\section{Inversion condition under a pinned metal on n-type germanium}

A metal that holds the Fermi level close to the valence-band edge of an n-type semiconductor draws holes to the interface. This appendix derives the barrier height at which their equilibrium density exceeds the donor density, and shows that the same condition decides whether an inversion layer of finite thickness exists.

\subsection{Premises and conventions}

Energies are counted upwards for electrons, and $q>0$ is the elementary charge. The metal fills $x<0$ and the semiconductor fills $x>0$. The band edges are $E_c(x)$ and $E_v(x)$, with a position-independent gap $E_g=E_c(x)-E_v(x)$. The electron barrier and the distance of the Fermi level from the valence-band edge at the interface are
\begin{equation}
\phi_{Bn}=E_c(0)-E_F,\qquad \delta=E_F-E_v(0)=E_g-\phi_{Bn}.
\label{eq:delta}
\end{equation}
The second relation follows by subtracting $\phi_{Bn}$ from $E_c(0)-E_v(0)=E_g$.

The derivation rests on the following premises.
\begin{enumerate}
\item No bias, light or other generation acts on the contact, so one Fermi level $E_F$, constant in $x$, describes electrons and holes.
\item Carrier densities follow from the local distance between $E_F$ and the band edges. Confinement, image-force lowering and metal wave functions that extend into the semiconductor are left out.
\item The bands are parabolic near their edges, with effective densities of states $N_c$ and $N_v$.
\item The donors have uniform density $N_d$ and are fully ionised. There are no acceptors.
\item The electrons are nondegenerate, and $N_d$ exceeds the intrinsic density $n_i$.
\item The semiconductor is thick enough for the bands to be flat far from the metal.
\end{enumerate}

\subsection{Hole density at the interface}

Let $m_v$ be the density-of-states mass of the valence band. With both spin directions counted, the density of states at energy $E<E_v$ is
\begin{equation}
g_v(E)=\frac{1}{2\pi^2}\left(\frac{2m_v}{\hbar^2}\right)^{3/2}\sqrt{E_v-E}.
\label{eq:dos}
\end{equation}
A state at $E$ is empty with probability $1/[1+e^{(E_F-E)/kT}]$. The hole density is the integral of the product of these two factors. Put $t=(E_v-E)/kT$ and $\eta=(E_v-E_F)/kT$. Then $(E_F-E)/kT=t-\eta$, and
\begin{equation}
p=\frac{1}{2\pi^2}\left(\frac{2m_vkT}{\hbar^2}\right)^{3/2}
\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}}
=N_v\,\mathcal F(\eta),
\label{eq:pfd}
\end{equation}
where
\begin{equation}
N_v=2\left(\frac{m_vkT}{2\pi\hbar^2}\right)^{3/2},\qquad
\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}}.
\label{eq:nvdef}
\end{equation}
The function $\mathcal F$ is the Fermi--Dirac integral of order $1/2$, normalised by $\Gamma(3/2)=\sqrt\pi/2$.

For nondegenerate holes the exponential in the denominator dominates, and the integrand becomes $\sqrt t\,e^{\eta-t}$. Since $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$, this gives $\mathcal F(\eta)\to e^{\eta}$. At the interface $\eta=-\delta/kT$, so that
\begin{equation}
p(0)=N_v\,e^{-\delta/kT}=N_v\exp\left(-\frac{E_g-\phi_{Bn}}{kT}\right).
\label{eq:p0}
\end{equation}
The donor density does not enter this expression. At a fixed barrier, doping changes the band bending between the interface and the bulk, but not the distance between $E_F$ and $E_v(0)$.

\subsection{The inversion condition}

The criterion for inversion is $p(0)>N_d$. Insert Eq.~\eqref{eq:p0}, divide by $N_v$ and take the logarithm, which is an increasing function:
\begin{equation}
-\frac{E_g-\phi_{Bn}}{kT}>\ln\frac{N_d}{N_v}.
\end{equation}
Multiplication by $-kT$ reverses the inequality and gives the result
\begin{equation}
\boxed{\;E_g-\phi_{Bn}<kT\ln\frac{N_v}{N_d}\;}
\label{eq:cond}
\end{equation}
or, as a lower bound on the barrier,
\begin{equation}
\phi_{Bn}>\phi^{*}=E_g-kT\ln\frac{N_v}{N_d}.
\label{eq:phistar}
\end{equation}
Each step can be reversed, so the condition is necessary and sufficient within Boltzmann statistics. A tenfold increase of $N_d$ raises $\phi^{*}$ by $kT\ln 10$.

The criterion also makes holes the majority carriers at the interface. For nondegenerate carriers $n(0)p(0)=n_i^2$, hence $p(0)>N_d>n_i$ implies $n(0)<n_i<p(0)$.

\subsection{Degenerate holes at the interface}

When $\delta$ is comparable with $kT$, the holes at the interface are no longer nondegenerate, even though the electrons in the bulk are. The condition then has to be read from Eq.~\eqref{eq:pfd}:
\begin{equation}
\mathcal F(-\delta/kT)>r,\qquad r=\frac{N_d}{N_v}.
\label{eq:condfd}
\end{equation}
The integrand of $\mathcal F$ increases with $\eta$, so $\mathcal F$ does too, and there is one threshold $\delta^{*}$ below which inversion occurs. To locate it, write $y=e^{\eta-t}>0$. The occupation factor is $y/(1+y)$, and it obeys
\begin{equation}
y-y^2<\frac{y}{1+y}<y.
\end{equation}
The left inequality holds because $(y-y^2)(1+y)=y-y^3<y$. Multiply by $2\sqrt t/\sqrt\pi$ and integrate over $t$. The term $y^2$ contains $e^{-2t}$, which contributes a factor $2^{-3/2}$. With $z=e^{\eta}$,
\begin{equation}
z-\frac{z^2}{2\sqrt2}<\mathcal F(\eta)<z.
\label{eq:bounds}
\end{equation}
Let $z^{*}=e^{-\delta^{*}/kT}$ be the value at which $\mathcal F=r$. The right inequality gives $z^{*}>r$. For $r<1/\sqrt2$, the left-hand side of Eq.~\eqref{eq:bounds} equals $r$ at the smaller root of $z^2-2\sqrt2\,z+2\sqrt2\,r=0$, which is
\begin{equation}
z_{+}=\sqrt2\left(1-\sqrt{1-\sqrt2\,r}\right).
\label{eq:zplus}
\end{equation}
At this point $\mathcal F$ is already larger than $r$, so $z^{*}<z_{+}$. Taking logarithms,
\begin{equation}
kT\ln\frac{N_v}{N_d}-kT\ln\frac{z_{+}}{r}<\delta^{*}<kT\ln\frac{N_v}{N_d}.
\label{eq:thrbounds}
\end{equation}
The expansion $z_{+}=r+r^2/(2\sqrt2)+\dots$ shows that the two bounds merge as $N_d/N_v\to0$. The threshold in Eq.~\eqref{eq:cond} therefore remains the limiting result for light doping: at the threshold itself the hole density equals $N_d$, which is then small compared with $N_v$.

\subsection{Consequence of pinning}

Let the interface favour a Fermi level at an energy $E_0$ above the valence-band edge. As a premise for the response to the metal, take the linear barrier relation
\begin{equation}
\phi_{Bn}=S(\Phi_M-\chi)+(1-S)(E_g-E_0),\qquad 0\le S\le1,
\label{eq:pinning}
\end{equation}
where $\Phi_M$ is the work function of the metal, $\chi$ is the electron affinity of the semiconductor and $S$ is the pinning parameter. Subtraction from $E_g$ gives
\begin{equation}
\delta=(1-S)E_0+S(E_g+\chi-\Phi_M).
\label{eq:deltaS}
\end{equation}
Thus $\delta$ is a weighted mean of its pinned value $E_0$ and its unpinned value. For complete pinning, $S=0$, the work function drops out and Eq.~\eqref{eq:cond} becomes
\begin{equation}
E_0<kT\ln\frac{N_v}{N_d}
\qquad\Longleftrightarrow\qquad
N_d<N_v\,e^{-E_0/kT}.
\label{eq:pinnedcond}
\end{equation}
Pinning near the valence band therefore produces inversion when $E_0$ lies inside an energy window of width $kT\ln(N_v/N_d)$ above the band edge. The window narrows as the doping rises.

Pinning at the band edge itself, $E_0=0$, requires Fermi--Dirac statistics. For $t>0$ the expansion $1/(1+e^t)=\sum_{k\ge1}(-1)^{k+1}e^{-kt}$ gives, after integration term by term,
\begin{equation}
\mathcal F(0)=\sum_{k=1}^{\infty}\frac{(-1)^{k+1}}{k^{3/2}}
=\left(1-\frac1{\sqrt2}\right)\zeta(3/2).
\label{eq:f0}
\end{equation}
The last step subtracts twice the even terms from the full series. The value is 0.765, so pinning at the valence-band edge gives $p(0)>N_d$ for every donor density below this fraction of $N_v$.

\subsection{From the interface density to a layer}

It remains to show that $p(0)>N_d$ implies a layer of finite thickness. In this subsection the holes, like the electrons, obey Boltzmann statistics. Far from the metal the densities $n_b$ and $p_b$ satisfy $n_b-p_b=N_d$ and $n_bp_b=n_i^2$, with $n_i^2=N_cN_ve^{-E_g/kT}$. The positive solution is
\begin{equation}
n_b=\frac{N_d}{2}+\sqrt{\frac{N_d^2}{4}+n_i^2},\qquad p_b=\frac{n_i^2}{n_b}.
\label{eq:bulk}
\end{equation}
Write the upward band bending as $E_c(x)-E_c(\infty)=kT\,u(x)$. Then $n=n_be^{-u}$ and $p=p_be^{u}$. Since $E_c(\infty)-E_F=kT\ln(N_c/n_b)$, the value at the interface is
\begin{equation}
u_s=\frac{\phi_{Bn}}{kT}-\ln\frac{N_c}{n_b}.
\label{eq:us}
\end{equation}
Inserting this into $p_be^{u_s}$ reproduces Eq.~\eqref{eq:p0}.

The electrostatic potential is $-kTu/q$ up to a constant. With the static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation reads
\begin{equation}
\frac{d^2u}{dx^2}=\frac{1}{L^2}\left[1+a e^{u}-(1+a)e^{-u}\right],\quad
L=\sqrt{\frac{\varepsilon kT}{q^2N_d}},\quad a=\frac{p_b}{N_d}.
\label{eq:poisson}
\end{equation}
Multiply by $du/dx$ and integrate from the flat-band region, where $u=0$ and $du/dx=0$:
\begin{equation}
\left(\frac{du}{dx}\right)^2=\frac{2G(u)}{L^2},\quad
G(u)=u+a(e^{u}-1)+(1+a)(e^{-u}-1).
\label{eq:first}
\end{equation}
Here $G(0)=G'(0)=0$ and $G''(u)=ae^u+(1+a)e^{-u}>0$, so $G$ is positive for $u\ne0$ and increases for $u>0$.

Because $n_b>N_d>n_i$, one has $p_b<n_i<N_d$. If $p(0)>N_d$, then $u_s>0$. While $u$ is positive, $du/dx$ cannot vanish and so keeps its sign. That sign must be negative, since $u$ has to tend to zero in the bulk. The hole density therefore falls steadily from $p(0)$ and passes $N_d$ at one depth $x_i>0$, where $u=u_i=-\ln a$. If instead $p(0)\le N_d$, there are two cases. For $u_s>0$ the hole density falls from a value not above $N_d$. For $u_s\le0$ the same argument with reversed sign keeps $u\le0$, hence $p\le p_b<N_d$. In neither case is there a region with $p>N_d$. The inversion layer exists if and only if $p(0)>N_d$.

Its thickness and its hole density per area follow from $dx=-L\,du/\sqrt{2G}$:
\begin{equation}
x_i=L\int_{u_i}^{u_s}\frac{du}{\sqrt{2G(u)}},\qquad
P_i=N_dL\int_{u_i}^{u_s}\frac{a e^{u}\,du}{\sqrt{2G(u)}}.
\label{eq:layer}
\end{equation}
Since $u_s-u_i=\ln[p(0)/N_d]$ and $G$ increases over the range,
\begin{equation}
\frac{L\ln[p(0)/N_d]}{\sqrt{2G(u_s)}}<x_i<\frac{L\ln[p(0)/N_d]}{\sqrt{2G(u_i)}}.
\label{eq:xibounds}
\end{equation}
Integration of Eq.~\eqref{eq:poisson} over the layer gives Gauss's law in the form
\begin{equation}
P_i+N_dx_i-\int_0^{x_i}n\,dx=N_dL\left[\sqrt{2G(u_s)}-\sqrt{2G(u_i)}\right],
\label{eq:gauss}
\end{equation}
which links the two quantities in Eq.~\eqref{eq:layer} to the field at the two faces of the layer.

\subsection{Numerical illustration: NiGe on n-type germanium}

Consider a model of a NiGe contact on n-type germanium with $N_d=$ 10¹⁶ cm$^{-3}$ at 300 K. The compiled values for germanium are a fundamental gap of 0.66 eV (Wing 2021) and a static dielectric constant of 16.2 (Ioffe Institute). The assumed parameters are $N_c=$ 10¹⁹ cm$^{-3}$, $N_v=$ 5 × 10¹⁸ cm$^{-3}$ and complete pinning at $E_0=$ 0.06 eV above the valence-band edge. The results below are those of this model.

The barrier is $\phi_{Bn}=E_g-E_0=$ 0.600 eV. With $kT=$ 25.9 meV, the energy window in Eq.~\eqref{eq:pinnedcond} is
\[
kT\ln\frac{N_v}{N_d}=\text{0.161 eV},
\]
and the threshold barrier is $\phi^{*}=$ 0.499 eV. The pinning energy lies inside the window and the barrier lies above its threshold, so the interface is inverted. By Eq.~\eqref{eq:thrbounds}, Fermi--Dirac statistics lower the threshold value of $\delta$ by less than $kT\ln(z_{+}/r)=$ 0.0183 meV.

Equation~\eqref{eq:p0} gives $p(0)=$ 4.91 × 10¹⁷ cm$^{-3}$, which is 49.1 times the donor density. The Fermi--Dirac value from Eq.~\eqref{eq:pfd} is 4.75 × 10¹⁷ cm$^{-3}$ and leads to the same conclusion.

The pinning energy $E_0$ is varied in the figure, which shows $p(0)$ from both statistics for complete pinning, with $T=$ 300 K, $N_v=$ 5 × 10¹⁸ cm$^{-3}$ and $N_d=$ 10¹⁶ cm$^{-3}$ held fixed. Near the band edge the Boltzmann curve lies above the Fermi–Dirac curve, but the two have merged where they fall to $N_d$, at the edge of the energy window, $E_0=$ 0.161 eV.

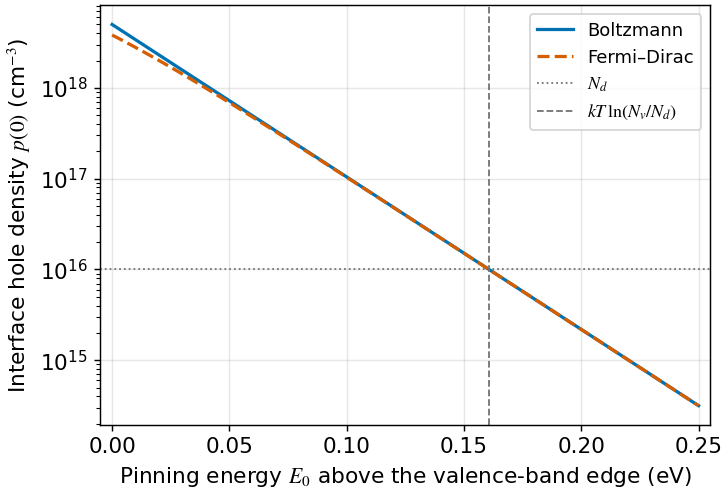

The total band bending is $kTu_s=$ 0.421 eV, and the length in Eq.~\eqref{eq:poisson} is $L=$ 48.1 nm. Within Boltzmann statistics, the integrals in Eq.~\eqref{eq:layer} give an inversion layer of thickness $x_i=$ 28.5 nm that holds $P_i=$ 2.78 × 10¹¹ holes per cm$^2$.